# Melt depth from transient conductance: how the load voltage responds to a change

## Circuit and result

A silicon film on oxide is patterned into a strip of length $l$ along the current and width $b$. A laser pulse melts it from the top to a uniform depth $d$. The strip, a load resistor $R$ and an ideal source of constant bias $V_b$ form one series loop. $V$ is the voltage across the load at the instant considered, and $V_b$ and $V$ are both counted positive.

The premises are:

- The melt has uniform resistivity $\rho$ and covers the whole strip between the contacts.
- The oxide and the remaining solid silicon carry no current.
- Contact resistance is zero.
- The loop is purely resistive, and the voltmeter draws no current.

Thin layers of melt conduct in parallel, so their conductances add up to $bd/(\rho l)$. The melt resistance is therefore

$$R_m=\frac{\rho l}{b d}.$$

The same current flows through melt and load, so $(V_b-V)/R_m=V/R$. Inserting $R_m$ and solving for the depth gives

$$d=\frac{\rho\, l\, V}{b R\,(V_b-V)}.$$

## The question

The reference case has these values:

- strip: $l$ = 1 mm, $b$ = 0.1 mm, film thickness $h$ = 200 nm
- circuit: $R$ = 50 Ω, $V_b$ = 10 V
- melt: an assumed resistivity $\rho$ = 8.0 × 10⁻⁷ Ω m
- reading: $V$ = 4 V

The melt resistance is then 75 Ω and the depth is 107 nm. The melt resistance follows from $R$, $V_b$ and $V$ through the loop equation; the depth also rests on the assumed resistivity and belongs to this model film.

Now one thing changes at a time, and everything else stays as in the reference case, including the melt depth unless it is the item changed:

1. The load is reduced to 25 Ω.
2. The film melts through to the oxide, with a melt thickness equal to $h$.
3. The bias is reduced to 5 V.
4. The melt resistivity is 8.8 × 10⁻⁷ Ω m, an assumed alternative value.
5. The contacts add an assumed total series resistance $R_c$ = 5 Ω.
6. Solid silicon adds a parallel path between the contacts, with an assumed resistance $R_s$ = 1500 Ω.

**In which direction, and by how much, does the load voltage move? What depth does the formula then return?** The analyst enters the actual load and bias, but keeps the reference resistivity and knows nothing of $R_c$ or $R_s$.

## One ratio to reason with

Let $R_x$ be the total resistance in series with the load, and define $q=R/R_x$. The voltage divider reads

$$V=V_b\,\frac{q}{1+q}.$$

In the reference case $R_x=R_m$ and $q$ = 0.667. If a change multiplies $q$ by $k$ at fixed bias, the new voltage $V'$ obeys

$$\frac{V'}{V}=\frac{k(1+q)}{1+kq},\qquad \frac{V'-V}{V}=\frac{k-1}{1+kq}.$$

The second expression has the sign of $k-1$. Its denominator exceeds 1, so the relative change in voltage is smaller in magnitude than $|k-1|$. Thus $k$ gives both the direction and a bound on the size before any voltage is calculated.

The depth formula is equivalent to $d=\rho l q/(bR)$. At fixed $R$ and fixed entered resistivity, the returned depth is therefore multiplied by the full factor $k$.

## Prediction by reasoning

**1. Smaller load.** Here $k$ is the new load divided by the old one, which is 0.500. The load takes a smaller share of the bias, so $V$ falls. The loop current rises because the total resistance is lower, so $V$ falls by a smaller fraction than $R$. The returned depth stays the same because the new $R$ is entered.

**2. Melting through.** A thicker melt has a lower resistance, with $k=h/d$. The voltage rises, but by a smaller fraction than the depth. The formula returns $h$.

**3. Smaller bias.** No resistance changes, so $q$ stays the same. The load voltage scales in proportion to the bias. With the new $V_b$ entered, the returned depth is unchanged.

**4. More resistive melt.** Now $k$ is the old resistivity divided by the new one, which is less than 1. The voltage falls. The analyst, still using the old resistivity, reads this as a shallower melt.

**5. Contact resistance.** The series resistance becomes $R_m+R_c$, so

$$k=\frac{R_m}{R_m+R_c}<1.$$

The voltage falls and the returned depth is too small.

**6. Solid conduction.** Parallel conductances add, so

$$k=R_m\left(\frac{1}{R_m}+\frac{1}{R_s}\right)=1+\frac{R_m}{R_s}>1.$$

The voltage rises and the returned depth is too large.

## Calculation

For the smaller load, $kq$ = 0.333. The divider gives $V'=V_b\,kq/(1+kq)$ = 2.50 V. The other rows follow in the same way; in the bias row, the new bias replaces $V_b$.

| Change | $k$ | $V'$ (V) | Change in $V$ (%) | Returned depth (nm) |
|---|---:|---:|---:|---:|
| 1. Smaller load | 0.500 | 2.50 | −37.5 | 107 |
| 2. Melting through | 1.88 | 5.56 | 38.9 | 200 |
| 3. Smaller bias | 1 | 2 | −50 | 107 |
| 4. More resistive melt | 0.909 | 3.77 | −5.66 | 97.0 |
| 5. Contact resistance | 0.938 | 3.85 | −3.85 | 100 |
| 6. Solid conduction | 1.05 | 4.12 | 2.94 | 112 |

The signs agree with the predictions, and at fixed bias each voltage change is smaller in magnitude than $|k-1|$.

## Reading the answer

**The film sets a voltage ceiling.** Since $d\le h$ and $V$ increases with $d$, the reference circuit cannot give more than 5.56 V under the stated premises. A higher reading means that a premise or an input value is wrong.

**A small voltage shift can mean a larger depth error.** In changes 4 to 6 the returned depth shifts by the fraction $k-1$, while the voltage shifts by $(k-1)/(1+kq)$. The depth shift is thus larger by the factor $1+kq$. For the contact resistance this factor is 1.62.

**The two parasitic resistances matter at opposite ends of the depth range.** Contact resistance lowers the returned depth by the fraction $R_c/(R_m+R_c)$. This fraction grows as the melt deepens, because $R_m$ falls. Solid conduction with fixed $R_s$ adds the constant depth

$$\Delta d=\frac{\rho l}{bR_s},$$

which is 5.33 nm here. Its relative effect, $\Delta d/d$, grows as the melt becomes shallower.

The plot below shows the size of each relative depth error against the actual melt depth, with only one parasitic resistance present at a time, for $R_c$ = 5 Ω, $R_s$ = 1500 Ω and the reference strip and resistivity. The two errors, which have opposite signs, are equal in size at a depth of about 95 nm; solid conduction gives the larger error in shallower melts, contact resistance in deeper ones.

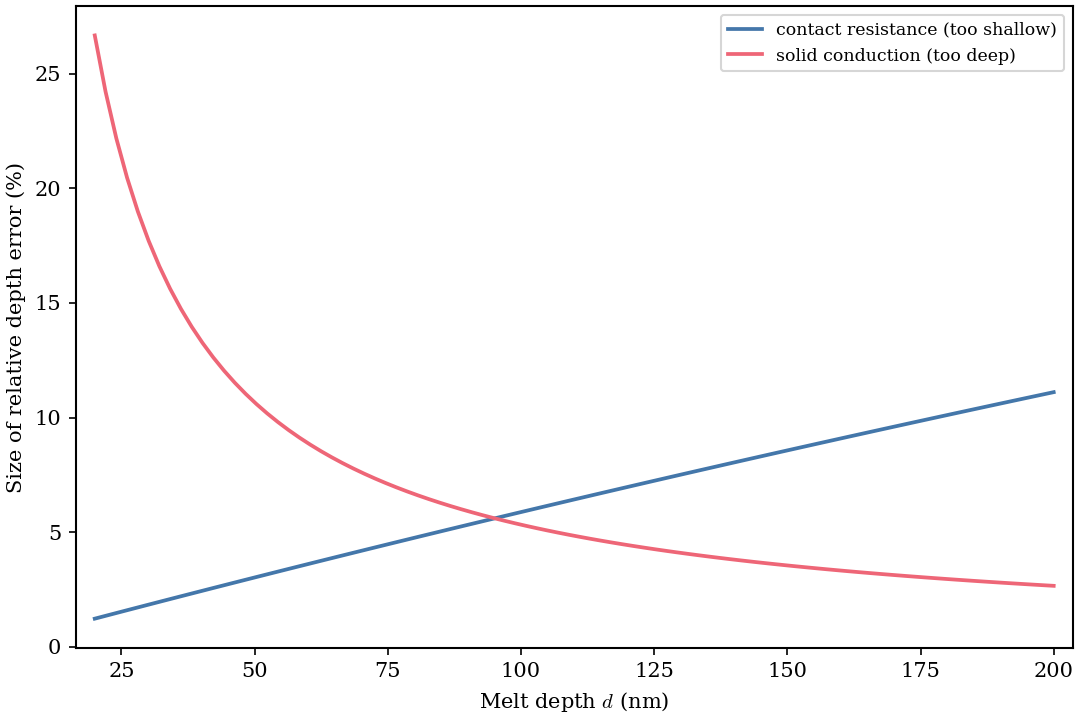

